Dear colleague,

At a fixed lattice thermal conductivity and a fixed total transport weight (defined in section 5), the largest thermoelectric figure of merit belongs to a conductor whose carriers all travel at a single energy, 2.40 $k_BT$ above or below the chemical potential. You asked what this bound means for CePd$_3$ near 150 K. I derive it for a general conductor first, and then put numbers to a model metal at that temperature.

## 1. Premises and conventions

The charge of an electron is $-e$, with $e>0$. The derivation uses these premises.

1. The electrons obey the steady-state Boltzmann equation without a magnetic field. Collisions relax the occupation $f$ towards local equilibrium with a positive time $\tau_{\mathbf k}$.
2. The electric field $\mathbf E$ and the gradients of temperature $T$ and chemical potential $\mu$ are weak, so terms beyond first order are dropped.
3. The crystal is cubic and homogeneous, so the transport coefficients are scalars and the band energies $\varepsilon_{\mathbf k}$, measured from the local electrostatic energy, do not depend on position.
4. The lattice conducts heat in parallel with the electrons. Its conductivity $\kappa_L>0$ does not depend on the electronic quantities varied below, and phonon drag is left out.

The figure of merit is

$$zT=\frac{\sigma S^2T}{\kappa_e+\kappa_L},$$

where $\sigma$ is the electrical conductivity, $S$ the Seebeck coefficient, and $\kappa_e$ the electronic thermal conductivity at zero electric current. "Best" means the largest $zT$.

## 2. From the Boltzmann equation to three moments

Local equilibrium is the Fermi function

$$f_0=\frac{1}{e^{x}+1},\qquad x=\frac{\varepsilon-\mu}{k_BT}.$$

Its position dependence comes through $\mu$ and $T$. The chain rule gives

$$\nabla f_0=\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\left[\nabla\mu+\frac{\varepsilon-\mu}{T}\nabla T\right].$$

The field term of the Boltzmann equation is $(-e/\hbar)\,\mathbf E\cdot\nabla_{\mathbf k}f_0$. With the velocity $\mathbf v=\nabla_{\mathbf k}\varepsilon/\hbar$ it becomes $(-\partial f_0/\partial\varepsilon)\,e\,\mathbf E\cdot\mathbf v$. To first order, the sum of the drift and field terms equals $-(f-f_0)/\tau$, so

$$f-f_0=-\tau\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\mathbf v\cdot\left[e\boldsymbol{\mathcal E}+\frac{\varepsilon-\mu}{T}\nabla T\right],\qquad \boldsymbol{\mathcal E}=\mathbf E+\frac{\nabla\mu}{e}.$$

The field $\boldsymbol{\mathcal E}$ is the gradient of the electrochemical potential divided by $e$, which is what a voltmeter with identical leads responds to.

An electron carries the charge $-e$ and the heat $\varepsilon-\mu$. The two current densities are therefore

$$\mathbf j=-\frac{e}{V}\sum_{\mathbf k,s}\mathbf v\,(f-f_0),\qquad \mathbf j_Q=\frac1V\sum_{\mathbf k,s}(\varepsilon-\mu)\,\mathbf v\,(f-f_0),$$

with $V$ the volume and $s$ the spin. The part $f_0$ drops out because $\mathbf v$ times a function of $\varepsilon$ is the $\mathbf k$-gradient of a periodic function, whose integral over the Brillouin zone vanishes.

All band and scattering properties can now be collected in one function of energy, the transport distribution

$$\Sigma(E)=\frac{e^2}{V}\sum_{\mathbf k,s}v_x^2\,\tau_{\mathbf k}\,\delta(E-\varepsilon_{\mathbf k})\ \ge 0 .$$

(In $v_x$ the subscript denotes a crystal axis; elsewhere $x$ is the reduced energy.) With the factor $e^2$ included, $\Sigma$ has the unit of a conductivity. It is non-negative because $\tau_{\mathbf k}>0$.

The derivative of the Fermi function is

$$-\frac{\partial f_0}{\partial E}=\frac{w(x)}{k_BT},\qquad w(x)=\frac{1}{4\cosh^2(x/2)}.$$

Define the moments

$$I_n=\int\Sigma(E)\left(-\frac{\partial f_0}{\partial E}\right)x^n\,dE=\int\Sigma(\mu+k_BTx)\,w(x)\,x^n\,dx .$$

I assume that $I_0$ and $I_2$ are finite and positive. Inserting $f-f_0$ into the currents gives

$$\mathbf j=I_0\,\boldsymbol{\mathcal E}+\frac{k_B}{e}I_1\nabla T,$$

$$\mathbf j_Q=-\frac{k_BT}{e}I_1\,\boldsymbol{\mathcal E}-\left(\frac{k_B}{e}\right)^2T\,I_2\nabla T .$$

The transport coefficients follow by choosing the conditions of each measurement.

**Conductivity.** With $\nabla T=0$, $\sigma=I_0$.

**Seebeck coefficient.** With $\mathbf j=0$ and the convention $\boldsymbol{\mathcal E}=S\nabla T$,

$$S=-\frac{k_B}{e}\frac{I_1}{I_0}.$$

Carriers above the chemical potential thus contribute to a negative $S$.

**Thermal conductivity at zero $\boldsymbol{\mathcal E}$.** This is the coefficient

$$\kappa_0=\left(\frac{k_B}{e}\right)^2T\,I_2 .$$

**Thermal conductivity at zero current.** Now $\boldsymbol{\mathcal E}=S\nabla T$ must be put into $\mathbf j_Q$. The result is

$$\kappa_e=\kappa_0+\frac{k_BT}{e}I_1S=\kappa_0-\sigma S^2T .$$

The difference between $\kappa_0$ and $\kappa_e$ is the numerator of $zT$. This link between the two thermal conductivities carries the rest of the argument.

## 3. The figure of merit in two numbers

Define

$$\xi=\frac{I_1^2}{I_0I_2}.$$

From the expressions for $\sigma$, $S$ and $\kappa_0$,

$$\sigma S^2T=\left(\frac{k_B}{e}\right)^2T\,\frac{I_1^2}{I_0}=\xi\,\kappa_0,\qquad \kappa_e=(1-\xi)\,\kappa_0 .$$

Dividing the numerator and denominator of $zT$ by $\kappa_0$ yields

$$zT=\frac{\xi}{1-\xi+A},\qquad A=\frac{\kappa_L}{\kappa_0}.$$

The number $\xi$ depends on the shape of $\Sigma$ and on the position of $\mu$. Multiplying $\Sigma$ by a constant leaves $\xi$ unchanged, but multiplies $\kappa_0$ by that constant.

## 4. The bound and the case of equality

Write $p(x)=\Sigma(\mu+k_BTx)\,w(x)\ge0$, so that $I_n=\int p\,x^n\,dx$. Expanding the square in the double integral below gives two terms equal to $I_0I_2$ and a cross term $-2I_1^2$. Hence

$$I_0I_2-I_1^2=\frac12\iint p(x)\,p(y)\,(x-y)^2\,dx\,dy\ \ge0 .$$

This is the Cauchy–Schwarz inequality with its remainder written out, and it proves $0\le\xi\le1$.

The remainder also settles when $\xi=1$. If $p$ had weight in two separated energy intervals, pairs with $x$ in one and $y$ in the other would make the double integral positive. Equality therefore requires all the weight to sit at one energy:

$$\Sigma(E)=W\,\delta(E-E_0),\qquad x_0=\frac{E_0-\mu}{k_BT}\ne0 .$$

The value $x_0=0$ is excluded because it would give $I_2=0$. Conversely, this distribution has $I_n\propto x_0^n$ and so $\xi=1$.

At fixed $A$, the figure of merit rises with $\xi$:

$$\frac{\partial (zT)}{\partial\xi}=\frac{1+A}{(1-\xi+A)^2}>0 .$$

Setting $\xi$ to its largest value gives the Mahan–Sofo bound,

$$zT\le\frac{\kappa_0}{\kappa_L},$$

with equality if and only if $\Sigma$ is a delta function away from $\mu$. The distance from the bound is

$$\frac{\kappa_0}{\kappa_L}-zT=\frac{(1-\xi)(1+A)}{A\,(1-\xi+A)} .$$

The currents show why a single energy wins. For the delta function every carrier brings the same heat $k_BTx_0$ with its charge $-e$, so $\mathbf j_Q=-(k_BTx_0/e)\,\mathbf j$. When the electric current is zero, the electronic heat current is zero too. Thus $\kappa_e=0$ while $\sigma S^2T=\kappa_0$ stays finite.

## 5. Where to put the delta function

The right-hand side $\kappa_0/\kappa_L$ itself depends on $\Sigma$. To compare conductors, something must be held fixed. I fix the total transport weight

$$W=\int\Sigma(E)\,dE=\frac{e^2}{V}\sum_{\mathbf k,s}v_x^2\,\tau_{\mathbf k},$$

taken to be finite, and let its distribution over energy vary freely. The zero-field thermal conductivity is then a weighted integral of a single function $g$:

$$\kappa_0=\frac{k_B}{e^2}\int\Sigma(E)\,g(x)\,dE,\qquad g(x)=x^2w(x)=\frac{x^2}{4\cosh^2(x/2)} .$$

The factor $x^2$ favours carriers far from $\mu$, since each brings more heat. The factor $w$ favours carriers near $\mu$, where the occupation responds to the driving forces. For $x>0$ the logarithmic derivative is

$$\frac{g'(x)}{g(x)}=\frac2x-\tanh\frac x2 .$$

It vanishes when

$$x\tanh\frac x2=2 .$$

The left-hand side is the product of two positive increasing functions. It grows from 0 without limit, so there is one positive root $x_m$, and numerically $x_m=$ 2.3994. Below the root $g$ rises and above it $g$ falls, so the root is the maximum for $x>0$. Since $g$ is even, $-x_m$ gives the same maximum.

Its height follows without a further integral. From $\tanh(x_m/2)=2/x_m$ we have $1/\cosh^2(x_m/2)=1-4/x_m^2$, hence

$$g_m=g(x_m)=\frac{x_m^2}{4}-1 ,$$

which is 0.439.

Because $g\le g_m$ everywhere, $\kappa_0\le k_BWg_m/e^2$. Together with the bound of section 4 this gives

$$zT\le\frac{\kappa_0}{\kappa_L}\le\frac{k_B\,W\,g_m}{e^2\,\kappa_L}.$$

The first equality needs all the weight at one energy. The second needs all the weight where $g=g_m$, that is, at $x=\pm x_m$. Both hold together precisely when all the weight sits at $x_m$, or all of it at $-x_m$. Splitting the weight between the two places keeps $\kappa_0$ but lowers $\xi$ below 1.

So the optimum among all distributions of the same weight is a delta function at

$$|E_0-\mu|=x_mk_BT .$$

Its Seebeck coefficient has the magnitude $(k_B/e)x_m$, or 0.207 mV/K, whatever the values of $W$ and $\kappa_L$.

## 6. Approaching the bound with a finite width

A delta function is a limit, so let us see how a peak of finite width approaches it. Take $\Sigma$ constant for $|x-b|<d$ and zero elsewhere, with $b\ne0$. Put $u=x-b$ and let angle brackets denote averages with the weight $p$. Then

$$1-\xi=\frac{\langle x^2\rangle-\langle x\rangle^2}{\langle x^2\rangle}.$$

Across a narrow peak, $w(b+u)=w(b)\,[1+\rho u+O(u^2)]$ with $\rho=w'(b)/w(b)$. Integration from $-d$ to $d$ gives

$$\langle u\rangle=\frac{\rho d^2}{3}+O(d^4),\qquad \langle u^2\rangle=\frac{d^2}{3}+O(d^4).$$

The square of $\langle u\rangle$ is of fourth order, so the variance is $d^2/3+O(d^4)$. The denominator is $b^2+O(d^2)$. Therefore

$$1-\xi=\frac{d^2}{3b^2}+O(d^4).$$

The loss is quadratic in the width. If $W$ is kept constant while $d\to0$ at $b=x_m$, then $\xi\to1$ and $\kappa_0\to k_BWg_m/e^2$, so $zT$ comes as close to the ceiling as desired.

The condition on $W$ matters. If the height $\Sigma_h$ of the peak is kept constant instead, then

$$\kappa_0\le\left(\frac{k_B}{e}\right)^2T\,\Sigma_h\,2d\,g_m ,$$

and $zT\le\kappa_0/\kappa_L$ goes to zero with $d$.

A flat band meets the same obstacle. Consider a simple cubic band $\varepsilon=\varepsilon_0-2t(\cos k_xa+\cos k_ya+\cos k_za)$ with lattice constant $a$ and constant $\tau$. Its velocity is $v_x=(2ta/\hbar)\sin k_xa$, and the average of $v_x^2$ over the zone is $2t^2a^2/\hbar^2$. There are $2/a^3$ states per volume, so

$$W=\frac{4e^2t^2\tau}{\hbar^2a}.$$

Narrowing this band by lowering $t$ at fixed $\tau$, $a$ and $\kappa_L$ makes the ceiling fall as $t^2$. The peak that the theorem asks for is a peak in $\Sigma$, and a peak in the density of states does not guarantee it.

## 7. The cost of a background

Suppose that a constant $\Sigma_b$ is added to the delta function at $x_0=b$. The constant contributes $\Sigma_b$ to $I_0$, because $\int w\,dx=1$. It contributes nothing to $I_1$, because $w$ is even. For $I_2$ we expand $w=\sum_{n\ge1}(-1)^{n+1}n\,e^{-nx}$ for $x>0$ and integrate term by term:

$$\int_{-\infty}^{\infty}x^2w\,dx=4\sum_{n\ge1}\frac{(-1)^{n+1}}{n^2}=\frac{\pi^2}{3}.$$

Let $P=Ww(b)/(k_BT)$ be the conductivity of the delta function alone, and set

$$r=\frac{\Sigma_b}{P},\qquad c=\frac{\pi^2}{3b^2},\qquad A_p=\frac{\kappa_L}{\kappa_{0,p}},$$

where $\kappa_{0,p}=(k_B/e)^2TPb^2$ belongs to the delta function alone. The moments are

$$I_0=P(1+r),\qquad I_1=Pb,\qquad I_2=Pb^2(1+rc).$$

Consequently

$$\xi=\frac{1}{(1+r)(1+rc)},\qquad A=\frac{A_p}{1+rc},$$

and the formula of section 3 becomes

$$zT=\frac{1}{(1+r)(1+rc+A_p)-1}.$$

For $r=0$ this returns $1/A_p$, the bound. For $r>0$, even the limit $\kappa_L\to0$ leaves a finite value,

$$zT\to\frac{1}{r(1+c+rc)}<\frac1r .$$

The background adds carriers on both sides of $\mu$, whose heat flow survives at zero current.

## 8. Numbers for a model metal at 150 K

I have no measured transport data for CePd$_3$ in hand, so the following numbers describe a model metal at the temperature of your question and are not properties of the compound. Its transport distribution is one rectangular peak with an assumed height of 5 × 10⁶ S/m and an assumed full width of 10 meV. The lattice thermal conductivity is assumed to be 1 W/(m K).

**Position.** At this temperature $k_BT=$ 12.9 meV. I centre the peak at $x_m$, which puts it 31.0 meV above $\mu$. Its half-width in units of $k_BT$ is $d=$ 0.387.

**Ceiling.** The weight $W$ is the height times the full width. The result of section 5 gives

$$zT\le\frac{k_BWg_m}{e^2\kappa_L},$$

which is 1.89 for this weight and lattice conductivity.

**The peak itself.** Integrating $w$, $xw$ and $x^2w$ from $x_m-d$ to $x_m+d$ and multiplying by the height gives the moments. From them follow:

| Quantity | Value |
|---|---|
| $\sigma$ | 2.99 × 10⁵ S/m |
| $S$ | −0.203 mV/K |
| $\kappa_0$ | 1.87 W/(m K) |
| $\kappa_e$ | 0.0162 W/(m K) |
| $\xi$ | 0.9913 |
| $\kappa_0/\kappa_L$ | 1.87 |
| $zT$ | 1.82 |

The values stand in the order that the derivation requires: $zT$ lies below $\kappa_0/\kappa_L$, which lies below the ceiling for the same weight.

**With a background.** Now add an assumed constant $\Sigma_b$ of 5 × 10⁴ S/m at all energies and leave the peak, $\mu$ and $\kappa_L$ unchanged. This is 0.167 times the conductivity of the peak. The moments become $I_0+\Sigma_b$, $I_1$ and $I_2+\pi^2\Sigma_b/3$. They give $\xi=$ 0.773 and $zT=$ 1.08, compared with 1.82 for the peak alone. In this model, the background raises $\kappa_0$ and with it the bound $\kappa_0/\kappa_L$, yet lowers $zT$, because $\xi$ falls from 0.991 to 0.773.

$\Sigma_b$ runs along the horizontal axis of the figure, while the peak (height 5 × 10⁶ S/m, full width 10 meV, centred at $x_m$), the temperature of 150 K and $\kappa_L=$ 1 W/(m K) stay fixed. Without a background $zT$ lies just below the bound $\kappa_0/\kappa_L$; as $\Sigma_b$ grows, the bound rises in a straight line and $zT$ falls, so the gap between them widens.

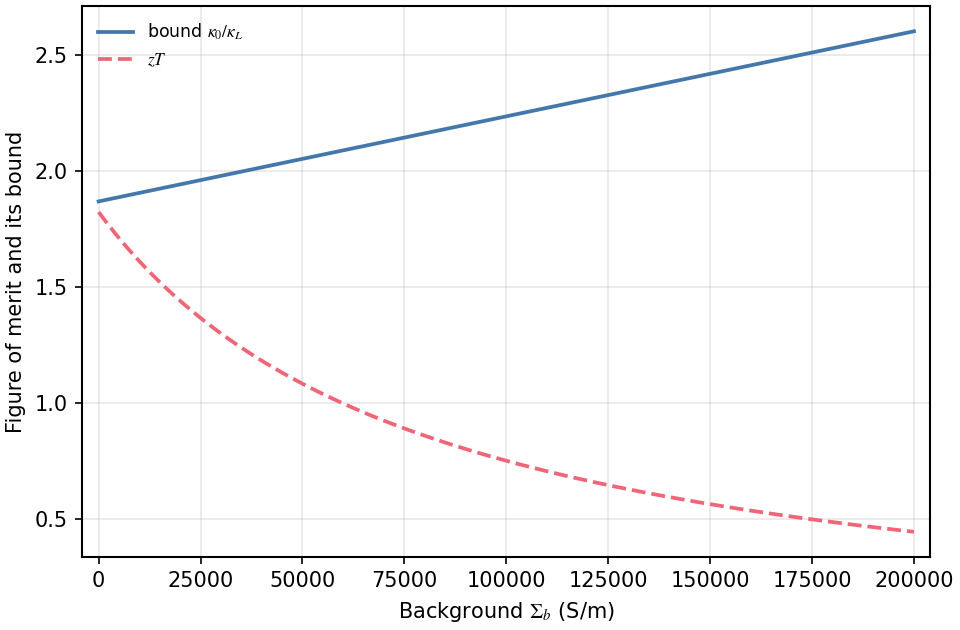

